# Spare-row and spare-column allocation: what the run time of a repair search reveals

## Problem

An embedded DRAM block has $R=4$ spare rows and $C=2$ spare columns. A fault map is a finite set of faulty cells $(i,j)$, with $i$ the row and $j$ the column. Replacing a row or a column removes every fault in it, and the spares themselves are free of faults. The map is repairable if at most $R$ rows and at most $C$ columns, replaced together, remove all faults.

A repair analyser searches by branching. At each node it takes one remaining fault $(i,j)$ and tries two continuations: replace row $i$, if a spare row is left, and replace column $j$, if a spare column is left. It stops with "repairable" when no fault remains. If every branch ends with faults but no spares, it reports "not repairable".

The analyser is given a map of seven isolated faults, no two in the same row or column. It may use at most $r\le 4$ spare rows and $c\le 2$ spare columns. The times from start to verdict are made for this exercise and rounded to the nearest 1 ns:

| Reading | $r$ | $c$ | $T$ / ns |
|---|---|---|---|
| 1 | 1 | 1 | 246 |
| 2 | 2 | 1 | 288 |
| 3 | 3 | 1 | 350 |
| 4 | 2 | 2 | 422 |
| 5 | 3 | 2 | 600 |
| 6 | 4 | 2 | 863 |

The errors of the readings are independent, with mean zero and standard deviation $\sigma=$ 5 ns, rounding included. The model for the time is

$$T=t_0+\tau N(r,c),$$

where $N$ is the number of nodes visited, $t_0$ the start-up time and $\tau$ the time per node.

A second block has an identical analyser, but the numbers of spares enabled in it are unknown. They obey $r\le4$ and $c\le2$. For the same seven-fault map, the mean of 9 independent readings, each with standard deviation $\sigma$, is 430 ns.

(a) Prove that deciding repairability is NP-complete when $R$ and $C$ belong to the input. [6 points]

(b) Apply the reduction to two graphs that lead to $R=4$, $C=2$. [3 points]

(c) Bound the leaves of the search and find $N(r,c)$. [5 points]

(d) Infer $t_0$ and $\tau$, and test the node count against the data. [4 points]

(e) Derive how errors in the readings carry through. [5 points]

(f) Infer the spares enabled in the second block. [3 points]

## Solution

### (a) NP-completeness

**Membership in NP.** A certificate is the list of replaced rows and columns. Lines without faults can be left out, so the list is no longer than the number of faulty rows and columns. Counting its entries and checking that each fault lies in a listed line takes polynomial time.

**Reduction from Clique.** The problem Clique asks whether a simple graph $G=(V,E)$ contains $k$ vertices that are pairwise adjacent. It is NP-complete, and it remains so for $k\ge2$, since smaller $k$ is decided at once.

If $|E|<k(k-1)/2$, the answer is no. The reduction then outputs one faulty cell with $R=C=0$, which is not repairable. Otherwise it builds a map with one row per vertex and one column per edge. The cell $(v,e)$ is faulty exactly when $v$ is an endpoint of $e$, so each column holds two faults. The numbers of spares are

$$R=k,\qquad C=|E|-\frac{k(k-1)}{2}.$$

This construction takes polynomial time.

*A clique gives a repair.* Replace the $k$ rows of the clique. The $k(k-1)/2$ columns of its internal edges are then free of faults. The other columns number $C$, and the spare columns replace them.

*A repair gives a clique.* Let $X$ be the set of replaced rows, with $|X|\le k$. At least $|E|-C=k(k-1)/2$ columns are not replaced. Both faults of such a column must lie in replaced rows, so its edge has both endpoints in $X$. A simple graph has at most $|X|(|X|-1)/2$ edges inside $X$. Hence

$$\frac{k(k-1)}2\le\frac{|X|(|X|-1)}2\le\frac{k(k-1)}2 .$$

Equality holds throughout. Since $k\ge2$, this forces $|X|=k$, and all pairs in $X$ are adjacent. So $X$ is a clique of size $k$.

The map is therefore repairable exactly when $G$ has a clique of size $k$, which proves NP-completeness.

### (b) Two maps with four spare rows and two spare columns

Take $k=4$ and $|E|=8$. Then $R=4$ and $C=8-6=2$, as in the block. Both graphs below have vertices 1 to 5, and each edge is written as a pair of vertices.

- Graph A: 1–2, 1–3, 1–4, 2–3, 2–4, 3–4, 1–5, 2–5.
- Graph B: 1–3, 1–4, 1–5, 2–3, 2–4, 2–5, 3–5, 4–5.

Each map has five rows. Replacing a further row never harms a repair, so it suffices to consider four replaced rows. One row $v$ then remains, and each of its faults needs a spare column. The map is repairable exactly when some row has at most two faults.

| Faults in row | 1 | 2 | 3 | 4 | 5 | Repairable |
|---|---|---|---|---|---|---|
| Map A | 4 | 4 | 3 | 3 | 2 | yes |
| Map B | 3 | 3 | 3 | 3 | 4 | no |

In map A the repair replaces rows 1 to 4 and the columns of edges 1–5 and 2–5. The replaced rows form the clique. Graph B lacks the edges 1–2 and 3–4. These have no common vertex, so every choice of four vertices contains at least one missing edge, and no clique of size 4 exists. The two maps have the same size and the same number of faults, yet their verdicts differ.

### (c) Leaves and nodes of the search

**Correctness.** Any repair removes the chosen fault $(i,j)$ by replacing row $i$ or column $j$. The two continuations thus cover every possible repair.

**Leaves.** Each step uses up one spare, so the depth is at most $R+C$. Each node has at most two children. The tree therefore has at most $2^{R+C}$ leaves, which is 64 for the block.

For fixed $R$ and $C$ this bound is a constant, and the work at each node is polynomial in the size of the map. The decision then takes polynomial time. This agrees with part (a), where $R$ and $C$ grow with the input.

**Nodes for the seven-fault map.** Each replacement removes one isolated fault. At most six replacements are allowed, so at least one fault remains at every node, and the search visits its whole tree. A node reached with $a$ rows and $b$ columns replaced corresponds to one order of these $a+b$ choices. There are $\binom{a+b}{a}$ such orders, and hence

$$N(r,c)=\sum_{b=0}^{c}\sum_{a=0}^{r}\binom{a+b}{a}
=\sum_{b=0}^{c}\binom{r+b+1}{b+1}
=\binom{r+c+2}{r+1}-1 .$$

Both steps use $\sum_{a=0}^{r}\binom{a+b}{a}=\binom{r+b+1}{r}$, the second time with the roles of the indices exchanged and the missing first term, equal to 1, subtracted.

A node is a leaf when both kinds of spare are used up, so the number of leaves is $\binom{r+c}{r}$. For $r=4$, $c=2$ this gives 15 leaves and 55 nodes.

For any other fault map, distinct nodes still correspond to distinct sequences of at most $r$ row choices and $c$ column choices. Thus $N(r,c)$ is an upper bound on the number of nodes for every map.

### (d) Start-up time and time per node

Let $M=6$ be the number of readings, $N_i$ the node count of reading $i$, and bars denote means over the readings. Minimising

$$Q=\frac1{\sigma^2}\sum_{i=1}^{M}(T_i-t_0-\tau N_i)^2$$

with respect to $t_0$ and $\tau$ gives

$$\hat\tau=\frac{\sum_i(N_i-\bar N)T_i}{S},\qquad
\hat t_0=\bar T-\hat\tau\bar N,\qquad
S=\sum_i(N_i-\bar N)^2 .$$

Here $\bar N=$ 22.7, $S=$ 1761 and $\bar T=$ 461.5 ns. The inferred parameters are

- $\hat\tau=$ 12.40 ns per node,
- $\hat t_0=$ 180.4 ns.

| $r$ | $c$ | $N$ | $T$ / ns | Fitted time / ns |
|---|---|---|---|---|
| 1 | 1 | 5 | 246 | 242.4 |
| 2 | 1 | 9 | 288 | 292.0 |
| 3 | 1 | 14 | 350 | 354.0 |
| 2 | 2 | 19 | 422 | 416.0 |
| 3 | 2 | 34 | 600 | 602.0 |
| 4 | 2 | 55 | 863 | 862.4 |

The minimum is $Q=$ 3.41. With two fitted parameters its expected value is $M-2=4$, so the misfit is below its expected value.

The least-squares fit of $T=t_0+\tau N$ is plotted with the six readings against their node counts $N(r,c)$, the line having $\hat t_0=$ 180.4 ns and $\hat\tau=$ 12.40 ns per node. The readings follow the line closely from 5 to 55 nodes. Readings 3 and 4, at 14 and 19 nodes, have the same $r+c$ but clearly different times.

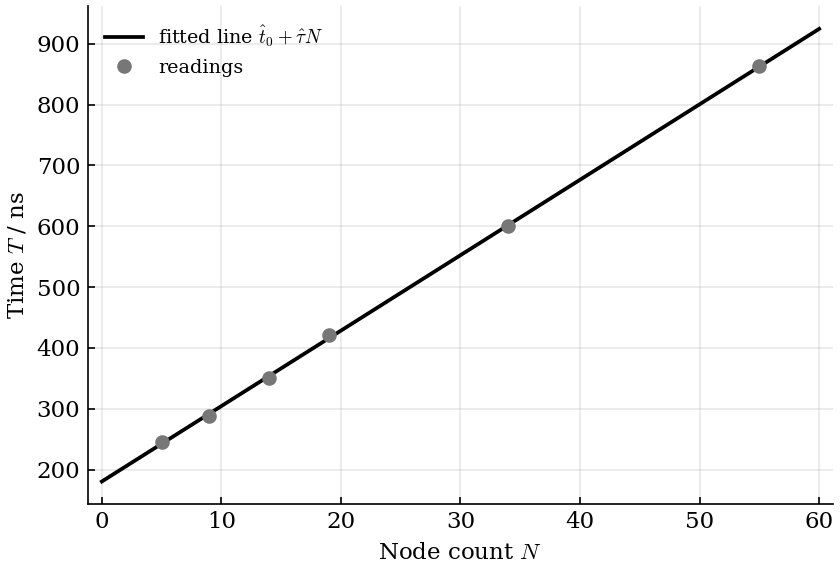

**Test against a simpler count.** A full binary tree of depth $r+c$ has $2^{r+c+1}-1$ nodes. Any law that depends on $r+c$ alone assigns one common time $m$ to readings 3 and 4. For every $m$,

$$(T_3-m)^2+(T_4-m)^2\ge\tfrac12(T_4-T_3)^2 .$$

Such a law therefore has $Q\ge(T_4-T_3)^2/(2\sigma^2)=$ 104, which far exceeds the value found above. The data distinguish the two node counts, and they favour the binomial one.

### (e) How errors carry through

**Independent errors.** Write the slope as $\hat\tau=\sum_iw_iT_i$ with $w_i=(N_i-\bar N)/S$. The weights satisfy

$$\sum_iw_i=0,\qquad \sum_iw_iN_i=1,\qquad \sum_iw_i^2=\frac1S .$$

An error $\delta T_i$ changes the parameters by

$$\delta\hat\tau=\sum_iw_i\,\delta T_i,\qquad
\delta\hat t_0=\sum_i\left(\frac1M-\bar Nw_i\right)\delta T_i .$$

For independent errors of variance $\sigma^2$ it follows that

$$\sigma_\tau^2=\frac{\sigma^2}{S},\qquad
\sigma_{t_0}^2=\sigma^2\left(\frac1M+\frac{\bar N^2}{S}\right),\qquad
\operatorname{cov}(\hat t_0,\hat\tau)=-\frac{\sigma^2\bar N}{S}.$$

The results with their standard deviations are

- $\tau=$ (12.40 ± 0.12) ns,
- $t_0=$ (180.4 ± 3.4) ns,
- correlation coefficient -0.80.

The negative sign means that an overestimated slope goes with an underestimated start-up time.

**Common errors.** If all readings are too large by the same $\delta$, then $\hat\tau$ is unchanged because $\sum_iw_i=0$, and $\hat t_0$ rises by $\delta$. If the timer multiplies all readings by $1+\varepsilon$, both parameters are multiplied by $1+\varepsilon$. The scatter about the line reveals neither a common offset nor a scale error.

**Rounding.** With a rounding step $q$, each reading is displaced by at most $q/2$. The slope then moves by at most

$$|\delta\hat\tau|\le\frac q2\sum_i|w_i| ,$$

which is 0.025 ns here, less than $\sigma_\tau$.

**Predicted time.** The fitted time at node count $N$ is $\hat T(N)=\bar T+\hat\tau(N-\bar N)$. Because $\sum_iw_i=0$, the errors of $\bar T$ and $\hat\tau$ are uncorrelated. Therefore

$$\sigma_{\hat T}^2=\sigma^2\left[\frac1M+\frac{(N-\bar N)^2}{S}\right].$$

For all four spare rows and both spare columns, $\hat T=$ (862.4 ± 4.4) ns. Dropping the covariance of $\hat t_0$ and $\hat\tau$ would give the larger value ± 7.4 ns.

Since $N(4,2)$ bounds the node count for every map, $\hat T$ estimates an upper bound on the search time for any map with the same $t_0$ and $\tau$. The cruder count $2^{R+C+1}-1$ would give a bound of 1755 ns.

### (f) Spares enabled in the second block

Let $T_*$ be the mean of the $m=$ 9 new readings. Solving the fitted line for the node count gives

$$N_*=\bar N+\frac{T_*-\bar T}{\hat\tau}.$$

To first order in the errors,

$$\delta N_*=\frac{\delta T_*-\delta\bar T-(N_*-\bar N)\,\delta\hat\tau}{\hat\tau}.$$

The three errors on the right are uncorrelated, so

$$\sigma_{N_*}=\frac{\sigma}{\hat\tau}\sqrt{\frac1m+\frac1M+\frac{(N_*-\bar N)^2}{S}} .$$

The data give $N_*=$ 20.13 ± 0.21. The true node count is an integer from this table of $N(r,c)$:

| | $r=0$ | $r=1$ | $r=2$ | $r=3$ | $r=4$ |
|---|---|---|---|---|---|
| $c=0$ | 1 | 2 | 3 | 4 | 5 |
| $c=1$ | 2 | 5 | 9 | 14 | 20 |
| $c=2$ | 3 | 9 | 19 | 34 | 55 |

The nearest entry is 20, at a distance of 0.59 standard deviations. The next nearest is 19, at 5.3 standard deviations. The value 20 occurs once in the table, so the inferred setting is $r=4$, $c=1$: **four spare rows and one spare column are enabled in the second block.**